Appendix A. Limits and scaling of the equal-bond internal parameter of wurtzite

A.1 Geometry and dimensional analysis

The wurtzite lattice is spanned by two basal vectors of length a, enclosing the angle 2π/3, and a perpendicular vector of length c along z. Atoms are treated as points at rest. The cations have fractional coordinates (1/3, 2/3, 0) and (2/3, 1/3, 1/2), and each has an anion at the distance uc in the direction +z; this defines the internal parameter u. A cation has one axial bond of length d₁, and three basal bonds of length d₂ to anions lying a/√3 from its axis and (1/2 − u)c below it:

d₁ = uc,   d₂² = a²/3 + (1/2 − u)²c².   (1)

The condition d₁ = d₂ relates the pure number u to two lengths. Its solution is therefore a function of γ = c/a, unchanged by uniform dilation. In the difference of the squares the terms in u² cancel:

d₁² − d₂² = c²(u − uₑ),   uₑ = 1/4 + a²/(3c²).   (2)

The four bonds thus have a common length d when u = uₑ. With the scaled ratio t = (√3/2)γ,

uₑ = (1 + 1/t²)/4,   d = a(t + 1/t)/(2√3).   (3)

The angle θ between the axial bond and a basal bond obeys cos θ = 1 − 1/(2uₑ) = (1 − t²)/(1 + t²), so t = tan(θ/2). Two basal anions are a = √3 d sin θ apart, and the law of cosines gives the angle φ between their bonds:

cos φ = 1 − (3/2) sin²θ.   (4)

A regular tetrahedron requires φ = θ, or 3cos²θ − 2cos θ − 1 = 0. The root cos θ = 1 describes a collapsed cell. The other, cos θ₀ = −1/3, gives t = √2 and the ideal values

γ₀ = √(8/3),   uₑ = 3/8.

Equal bond lengths leave γ free; equal angles then fix it.

A.2 Small and large axial ratio

The two terms of uₑ cross over at t = 1. There uₑ = 1/2, the basal bonds are coplanar with the cation, and d reaches its minimum a/√3 at fixed a. A fifth anion lies on the axis at the distance d′ = |1 − uₑ|c, with

d′/d = |3t² − 1|/(t² + 1).

For t < 1 it is nearer than the bonded anions. For t > 1 one has 1/4 < uₑ < 1/2; the bonded anions then have the least horizontal and vertical distances within their sublattices and are the four nearest. Fourfold coordination therefore requires t > 1, and the formal small-γ limit uₑ ≈ 1/(3γ²) lies outside it.

The small regime is instead 0 < s ≪ 1, with s = t − 1. Taylor expansion gives

uₑ = 1/2 − s/2 + 3s²/4 + …,
d = (a/√3)(1 + s²/2 + …),
θ = π/2 + s − s²/2 + …,
d′/d = 1 + 2s + ….

At fixed a, the layer buckles and the fifth anion recedes in first order, while the bonds lengthen in second order.

For t ≫ 1, uₑ approaches 1/4 with the correction 1/(4t²), and c replaces a as the scale of the bond:

d = (c/4)(1 + 1/t²),   θ = π − 2/t + 2/(3t³) + ….

A second crossover occurs at d = a, where t + 1/t = 2√3 and t = √3 + √2. Beyond it the six cations in the same basal plane are nearer than the bonded anions. Cations in adjacent planes, at the distance √(a²/3 + c²/4), are farther than d for all t > 1. The four anions are consequently the nearest atoms of either kind in the window 1.15 < γ < 3.63.

A.3 Neighbourhood of the ideal ratio

Put γ = γ₀(1 + δ). Equations (3) and (4) give

uₑ = 1/4 + 1/[8(1 + δ)²] = 3/8 − δ/4 + 3δ²/8 + …,   (5)
θ = θ₀ + (2√2/3)δ − (4√2/9)δ² + …,
φ = θ₀ − (2√2/3)δ + ….

A ratio below ideal thus raises uₑ, closes θ and opens φ. The quadratic term of (5) is 3|δ|/2 times the linear term in magnitude, reaching a tenth of it at |δ| = 1/15.

The plot below shows the exact uₑ, which depends on γ alone, together with the first- and second-order forms of (5). Between the planar limit γ = 1.15 and the crossover d = a at γ = 3.63, the exact curve falls from 1/2 to 0.275 on its way to the limit 1/4. Both expansions touch it at γ₀ = 1.63 but follow it only nearby: the linear form lies below it on either side, and the quadratic form turns upward at δ = 1/3.

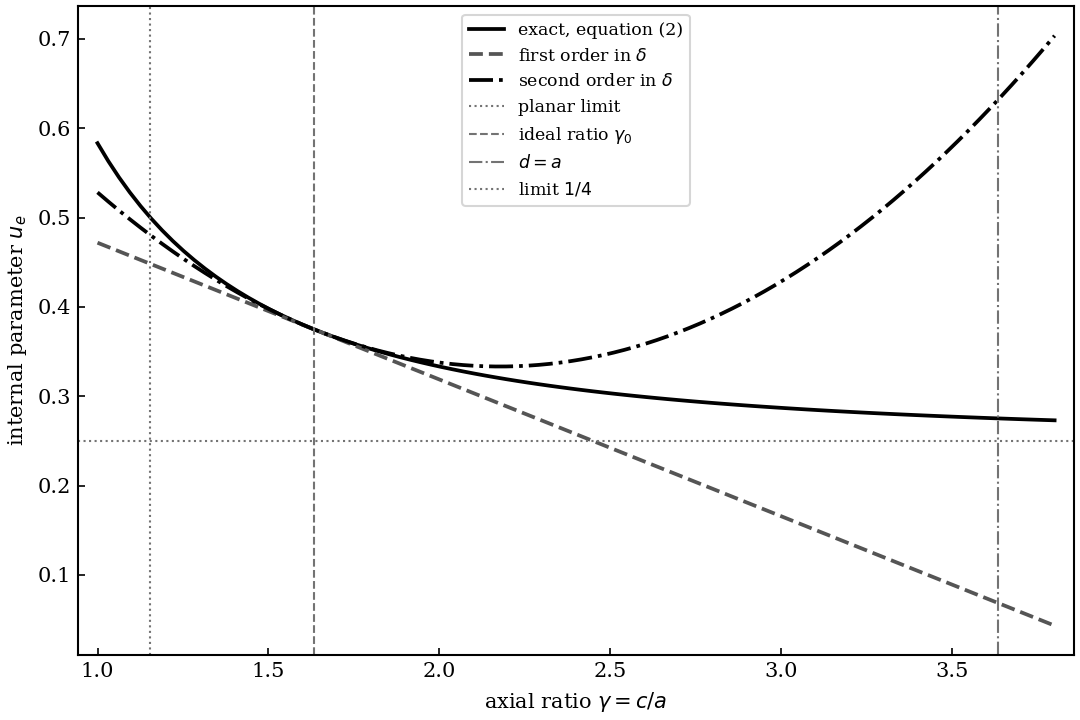

The cell volume is

V = (√3/2)a²c = 24√3 d³t⁴/(1 + t²)³.

At fixed d, its derivative with respect to t has the sign of 2 − t². The regular tetrahedron therefore gives the largest volume V₀ for a given common bond length, and V/V₀ = 1 − 4δ²/3 + ….

A.4 Unequal bonds

Define the mismatch μ = 1 − d₂²/d₁², which for nearly equal bonds is twice (d₁ − d₂)/d₁ to first order. Equation (2) becomes μu² − u + uₑ = 0. The root that tends to uₑ as μ → 0 is

u = 2uₑ/[1 + √(1 − 4μuₑ)] = uₑ + μuₑ² + 2μ²uₑ³ + ….   (6)

The small regime is |μ| ≪ 1/(4uₑ). For positive mismatch, u reaches 1/2 at μ = 2 − 4uₑ. For μ → −∞ the axial bond collapses as u = √(uₑ/|μ|) − 1/(2|μ|) + ….

Near the ideal structure, (5) and (6) combine to first order into

u − 3/8 ≈ −δ/4 + 9μ/64.

The two contributions cross over at |μ| = 16|δ|/9. Predicting the small difference u − 3/8 from the lattice constants thus requires a fractional bond-length difference well below 8|δ|/9.

A.5 Strain, temperature and polarisation

Let the subscript r mark the unstrained reference cell. Apply an equal biaxial basal strain ε, positive in tension, with no stress along z. In linear elasticity the condition 2C₁₃ε + C₃₃ε₃ = 0 gives the axial strain ε₃ = −Rε, where R = 2C₁₃/C₃₃ is taken positive. With this law, and the premise that the bonds remain equal,

uₑ(ε) = 1/4 + (uᵣ − 1/4)(1 + ε)²/(1 − Rε)²,
uₑ(ε) − uᵣ = 2(uᵣ − 1/4)(1 + R)ε[1 + (1 + 3R)ε/2 + …].   (7)

The departure from the ideal ratio becomes

δ = δᵣ(1 − ε/ε*)/(1 + ε),   ε* = δᵣ/[1 + R(1 + δᵣ)].

For |ε| ≪ |ε*| the reference cell sets δ, and for |ε*| ≪ |ε| ≪ 1 the strain does. At ε = ε* the tetrahedra are regular. If u is instead clamped at uᵣ, equation (2) shows that strain opens the mismatch μ = [uᵣ − uₑ(ε)]/uᵣ².

For free thermal expansion with constant coefficients α⊥ along a and α∥ along c, equal bonds give, to first order in the temperature change ΔT,

Δuₑ = 2(uᵣ − 1/4)(α⊥ − α∥)ΔT.   (8)

The isotropic part of the expansion drops out, as dimensional analysis requires.

Finally, assign point charges +Ze to the cations and −Ze to the anions, with e the elementary charge. Moving both anions of a cell from 3/8 to u at fixed a and c changes its dipole moment by −2Zec(u − 3/8). Division by V gives the polarisation change along +z:

ΔP = −4Ze(u − 3/8)/(√3 a²).   (9)

Its scale is Ze/a². For equal bonds, (5) gives ΔP = Zeδ(1 − 3δ/2 + …)/(√3 a²).

A.6 Numbers for a model of InN

A model nitride stands for InN at 300 K. Its assumed parameters are a = 0.35 nm, γ = 1.61, C₁₃ = 90 GPa, C₃₃ = 225 GPa, α⊥ = 4 × 10⁻⁶ K⁻¹, α∥ = 3 × 10⁻⁶ K⁻¹ and Z = 3. Its unstrained bonds are assumed equal. The results below are the model's, not the material's.

Case | γ | uₑ | d/a | θ (degrees)
Planar limit | 1.155 | 0.5000 | 0.577 | 90.0
Model | 1.610 | 0.3786 | 0.610 | 108.7
Regular tetrahedron | 1.633 | 0.3750 | 0.612 | 109.5
Crossover d = a | 3.633 | 0.2753 | 1.000 | 144.7

The model has d = 0.213 nm and δᵣ = −0.0141, so it lies in the near-ideal regime. Equation (5) gives 0.378520 at first order and 0.378594 at second order, against uᵣ = 0.378596 from (2). Equation (9) gives ΔP = −0.0326 C/m². In the same cell, a mismatch μ = −0.0256, with basal bonds 1.27 % longer than the axial bond, would return u to 3/8 and cancel ΔP.

With R = 0.80, the slope of (7) at zero strain is 0.463, and the crossover strain is ε* = −0.787 %. A strain of −1.0 % lies beyond it: uₑ falls to 0.3740, below 3/8, and ΔP reverses sign to 0.00884 C/m². With u clamped, the same strain would make the basal bonds 1.6 % shorter than the axial bond.

Warming by 100 K raises uₑ by 2.6 × 10⁻⁵ according to (8). This is less than a hundredth of uᵣ − 3/8, and equals the first-order effect of a biaxial strain of 5.6 × 10⁻⁵.